POWER TO FAILURE OF A PLANAR JUNCTION SOURCE

Student: My notes say that a thin junction of area A, heated at constant power P inside a thick semiconductor, reaches a failure rise ΔT in a time t if

P/A = ΔT √(πkρc/t).

They call it the Wunsch-Bell law. I would like to know where the π and the square root come from. My own estimate was simpler: heat needed equals power times time, so P should fall as 1/t.

Lecturer: Your estimate needs a fixed heated mass, and here the heated mass grows. To see how, we fix the premises.

(a) The semiconductor is a straight bar of cross-section A. The junction fills the cross-section at x = 0, is heated evenly over its area, and no heat crosses the side walls. The temperature then depends on x and t alone.

(b) The same material extends to infinity on both sides. Its conductivity k and its heat capacity per volume C = ρc are constants.

(c) The bar starts at a uniform temperature T₀. From t = 0 on, the constant power P is released entirely in the plane x = 0.

(d) Heat flows by Fourier's law, q = −k ∂T/∂x, with q counted positive towards +x.

(e) Failure is defined as the moment when the hottest point reaches T₀ + ΔT.

I write u = T − T₀ for the rise, p = P/A for the power per area, and D = k/C for the diffusivity.

Student: Then the first equation is an energy balance.

Lecturer: Yes. In a slice that does not contain the junction, heat is stored at the rate at which inflow exceeds outflow:

C ∂u/∂t = −∂q/∂x = k ∂²u/∂x², so ∂u/∂t = D ∂²u/∂x² for x ≠ 0. (1)

The junction plane has no thickness, so at a finite temperature it stores no heat. Everything released there must leave:

q(0⁺,t) − q(0⁻,t) = p. (2)

We also need u = 0 at t = 0, and u → 0 far from the junction.

Student: How do you solve that with a source that stays on?

Lecturer: We cut the heating into short impulses. Suppose first that one unit of energy per area is released in the plane at time zero. I claim that the rise at age τ is G/C, with

G(x,τ) = e^(−x²/4Dτ) / √(4πDτ). (3)

Student: You can't pull a Gaussian out of a hat and call it a derivation.

Lecturer: I can if I prove that it meets every condition. First the heat equation. Differentiating (3) gives

∂G/∂τ = G [−1/(2τ) + x²/(4Dτ²)],
∂G/∂x = −G x/(2Dτ),
∂²G/∂x² = G [−1/(2Dτ) + x²/(4D²τ²)].

D times the last line is the first line, so G obeys the heat equation. Next the energy. The substitution x = √(4Dτ) s turns the integral of G over all x into (1/√π) ∫ e^(−s²) ds from −∞ to ∞, which is 1. So the stored energy per area, the integral of C·(G/C), stays at one unit.

Student: And at the start that unit must sit in the plane.

Lecturer: The part of it farther than a distance a from the plane is erfc(a/√(4Dτ)), where erfc(z) = (2/√π) ∫ e^(−s²) ds from z to ∞. For any fixed a > 0 this goes to zero as τ → 0. The energy therefore starts in the plane.

Student: Now you add up the impulses. What allows you to add?

Lecturer: Premise (b). With k and C constant, equation (1) is linear, so a sum of solutions is a solution. Between t′ and t′ + dt′ the junction releases the energy p dt′ per area. At time t that impulse has the age τ = t − t′. Adding all of them gives

u(x,t) = (p/C) ∫ G(x,τ) dτ, from τ = 0 to t. (4)

Student: A finite sum I accept. This is an integral whose integrand blows up at τ = 0 when x = 0. Does it still solve the problem?

Lecturer: Let us check it against (1) and (2). Take x ≠ 0. As τ → 0 the exponential in G goes to zero faster than any power of 1/τ grows, so we may differentiate with respect to x under the integral. Then

D ∂²u/∂x² = (p/C) ∫ D ∂²G/∂x² dτ = (p/C) ∫ ∂G/∂τ dτ = (p/C) [G(x,t) − G(x,0⁺)].

The last term is zero for x ≠ 0. Differentiating (4) with respect to its upper limit gives ∂u/∂t = (p/C) G(x,t), which is the same thing. Equation (1) holds.

Student: That leaves the junction condition.

Lecturer: For x > 0 the flux is

q = −k ∂u/∂x = (kp/C) ∫ [x/(2Dτ)] G dτ = p ∫ [x/(2τ)] e^(−x²/4Dτ) / √(4πDτ) dτ,

where I used k/C = D. Put s = x/√(4Dτ). Then ds = −(s/2τ) dτ, and the integrand becomes (1/√π) e^(−s²) times −ds. The limits τ = 0 and τ = t become s = ∞ and s = x/√(4Dt). So

q(x,t) = (p/2) erfc(x/√(4Dt)) for x > 0. (5)

As x → 0⁺, erfc → 1 and q → p/2. Because u is even in x, q is odd, and q(0⁻,t) = −p/2. The difference is p, as (2) demands.

Student: So half the power goes each way. But might there be a second solution with a different temperature?

Lecturer: Suppose there were two, both falling off with their gradients fast enough at large |x| for the integrals below to exist and the boundary terms to vanish. Let v be their difference. The sources cancel, so v and ∂v/∂x are continuous at x = 0, v obeys the heat equation, and v = 0 at the start. Multiply the equation by v, integrate over x, and integrate the right side by parts:

(d/dt) ½∫v² dx = D ∫ v ∂²v/∂x² dx = −D ∫ (∂v/∂x)² dx ≤ 0.

The quantity ½∫v² dx starts at zero, can't grow and can't be negative. Hence v = 0, and (4) is the solution.

Student: Good. Then I want the junction temperature.

Lecturer: At x = 0 the exponential is 1, and the singularity is an integrable one:

u(0,t) = (p/C) ∫ dτ/√(4πDτ) = (p/C) · 2√t/√(4πD) = (p/C) √(t/(πD)).

Since C√D = √(C²k/C) = √(kC),

u(0,t) = p √(t/(πkC)). (6)

Student: Is the junction really the hottest place?

Lecturer: By (3), G is largest at x = 0 for every age τ. By (4), so is u. Equation (6) also rises steadily with t, so the value ΔT is reached once. Setting u(0,t) = ΔT and solving for p gives

P/A = ΔT √(πkρc/t). (7)

That is the law in your notes.

Student: I have an objection. I once solved a half-space with a heat flux f entering through its surface, and I found the surface rise 2f √(t/(πkC)). Solving for f gives half of your (7).

Lecturer: Both are right, and premise (b) decides between them. By (5), each half of our bar is such a half-space with f = p/2. Put that into your formula:

2(p/2) √(t/(πkC)) = p √(t/(πkC)),

which is (6). If the junction lay against a perfect insulator, one half would have to take all the power. Then f = P/A, and the power to failure would be

P/A = ½ ΔT √(πkρc/t) (heat leaving through one side).

So the coefficient in (7) belongs to a junction with semiconductor on both sides.

Student: Back to my first estimate, then. Where did the fixed energy go wrong?

Lecturer: Multiply (7) by t to get the energy per area at failure:

Pt/A = ΔT √(πkCt) = C ΔT √(πDt). (8)

This is the energy that would heat a layer of total thickness √(πDt) evenly by ΔT. Your estimate keeps that thickness fixed. Diffusion makes it grow as √t, so the energy to failure grows as √t and the power falls as 1/√t. A pulse four times as long needs half the power and twice the energy.

Student: Equation (7) also says that any power, however small, destroys the junction if I wait long enough.

Lecturer: Under these premises it does. Solve (7) for the time:

t = πkC (ΔT/p)²,

which is finite for every p > 0. The conclusion uses a bar without ends and a power that never stops.

Student: But a diode has ends, and its junction has a thickness. What do "thick" and "thin" mean here?

Lecturer: They are comparisons with √(Dt), and we can derive bounds for both. We need the full temperature profile. Since u vanishes far away, integrate q/k from x to infinity, using (5):

u(x,t) = (p/k) √(Dt) J(z), with z = |x|/√(4Dt), (9)

J(z) = ∫ erfc(s) ds from z to ∞ = e^(−z²)/√π − z erfc(z).

To check the last form, differentiate it. The two terms with z e^(−z²) cancel and −erfc(z) remains. Both forms vanish at infinity, so they agree. At z = 0 we have J = 1/√π, which returns (6).

Student: Start with the thickness of the junction.

Lecturer: Let the same power be released evenly in a layer from −w/2 to w/2. Each sheet of width dx′ carries the power p dx′/w per area and adds a rise of the form (9). The centre is the hottest point, because J falls with distance and moving off centre trades nearer sheets for farther ones. The rise there is

u = (p/k) √(Dt) × the average of J(|x′|/√(4Dt)) over the layer.

For z ≥ 0 the slope of J is −erfc(z), which lies between −1 and 0. Therefore

1/√π − z ≤ J(z) ≤ 1/√π.

The average of |x′| over the layer is w/4, so the average of z is w/(8√(Dt)). Dividing by the plane-source value 1/√π, we find that the layer's peak rise is at least 1 − δ times (6) and at most equal to (6), with

δ = √π w/(8√(Dt)). (10)

Spreading the heat lowers the peak. For δ < 1, the power to failure then lies between the value from (7) and that value divided by 1 − δ.

Student: And the ends of the bar?

Lecturer: Put the end faces at x = ±L and return to a plane source. Suppose first that the faces are insulated. Add equal imaginary sources at x = 2nL in an infinite bar, for n = ±1, ±2 and so on. The row of sources is symmetric about x = L and about x = −L, so the gradient vanishes at both faces, as insulation requires. The imaginary sources lie outside the real bar, so inside it the equation, the source and the cold start are unchanged. The uniqueness argument also carries over, because v ∂v/∂x vanishes at the faces.

Student: What do those sources add at the junction?

Lecturer: The pair at distance 2nL has z = nL/√(Dt) in (9). Relative to (6), the added rise is

ε = 2√π Σ J(nL/√(Dt)), summed over n = 1, 2, 3, …

Because z erfc(z) ≥ 0, we have J(z) ≤ e^(−z²)/√π. With r = e^(−L²/(Dt)) and n² ≥ n this gives

ε ≤ 2 Σ r^(n²) ≤ 2 Σ rⁿ = 2r/(1 − r). (11)

Student: What if the faces are held at T₀ by a heat sink?

Lecturer: Then give the source at 2nL the sign (−1)ⁿ. The row is now antisymmetric about each face, so u = 0 there. The terms have the same sizes and alternating signs, so the relative change of the junction's rise still can't exceed (11) in magnitude.

Student: Then let us try numbers. Take a 4H-SiC avalanche diode under a surge of 10 µs.

Lecturer: We treat a model diode of that kind, with a junction area of 1 mm² and constant power during the surge. I assume a conductivity k = 200 W/(m K), a heat capacity ρc = 3 × 10⁶ J/(m³ K) and a failure rise ΔT = 600 K. The result belongs to this model, since these values are assumed.

Equation (7) gives

P/A = 8.24 × 10⁹ W/m², so P = 8.24 kW.

The energy released by the time of failure is Pt = 82.4 mJ.

Student: Does this diode count as thin and thick?

Lecturer: The diffusivity is D = 6.67 × 10⁻⁵ m²/s, so √(Dt) = 25.8 µm. I assume a heated layer of width w = 2 µm, and end faces at L = 100 µm on either side of the junction. We take the two departures one at a time.

For the layer, (10) gives δ = 0.017. The power to failure then lies between 8.24 kW and 8.38 kW.

For the end faces, (11) bounds the relative change of the junction's rise by 6.1 × 10⁻⁷, whether they are insulated or held at T₀.

The plot below compares the power to failure from (7) with the full results for the heated layer and for the two kinds of end face, each departure taken alone, with A, k, ρc and ΔT as above, w = 2 µm and L = 100 µm. At short times the layer needs more power than (7) says; at long times insulated faces lower the power to failure, and faces held at T₀ raise it. The surge of 10 µs lies in between, where the curves run close together along the 1/√t line.

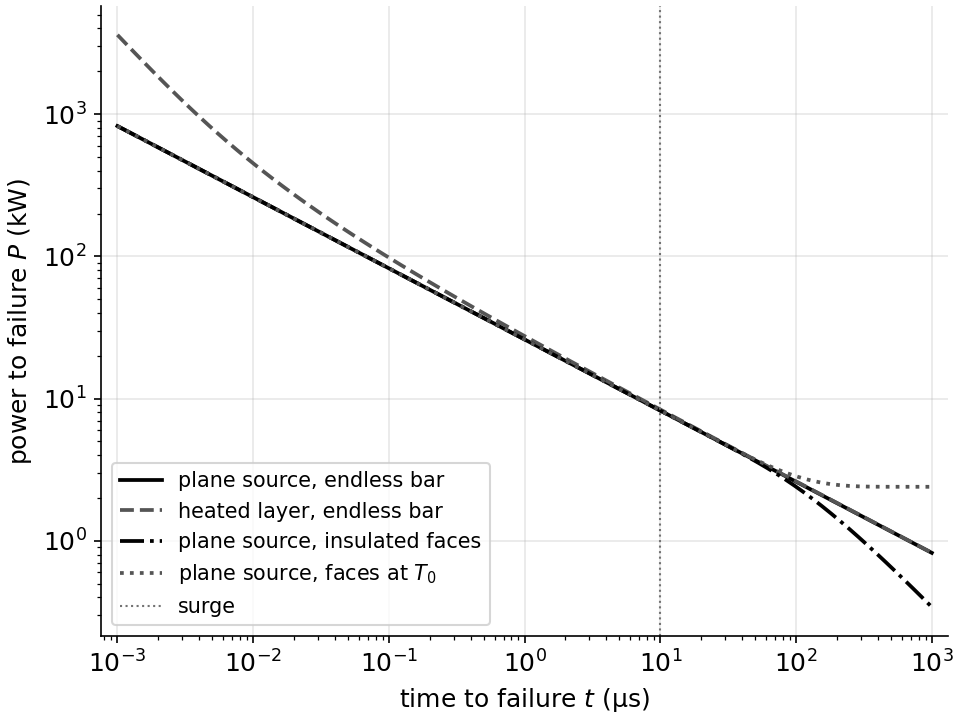

Student: So at constant power the model junction reaches its failure rise at the end of the 10 µs surge if it takes 8.24 kW, with half of that flowing into each side.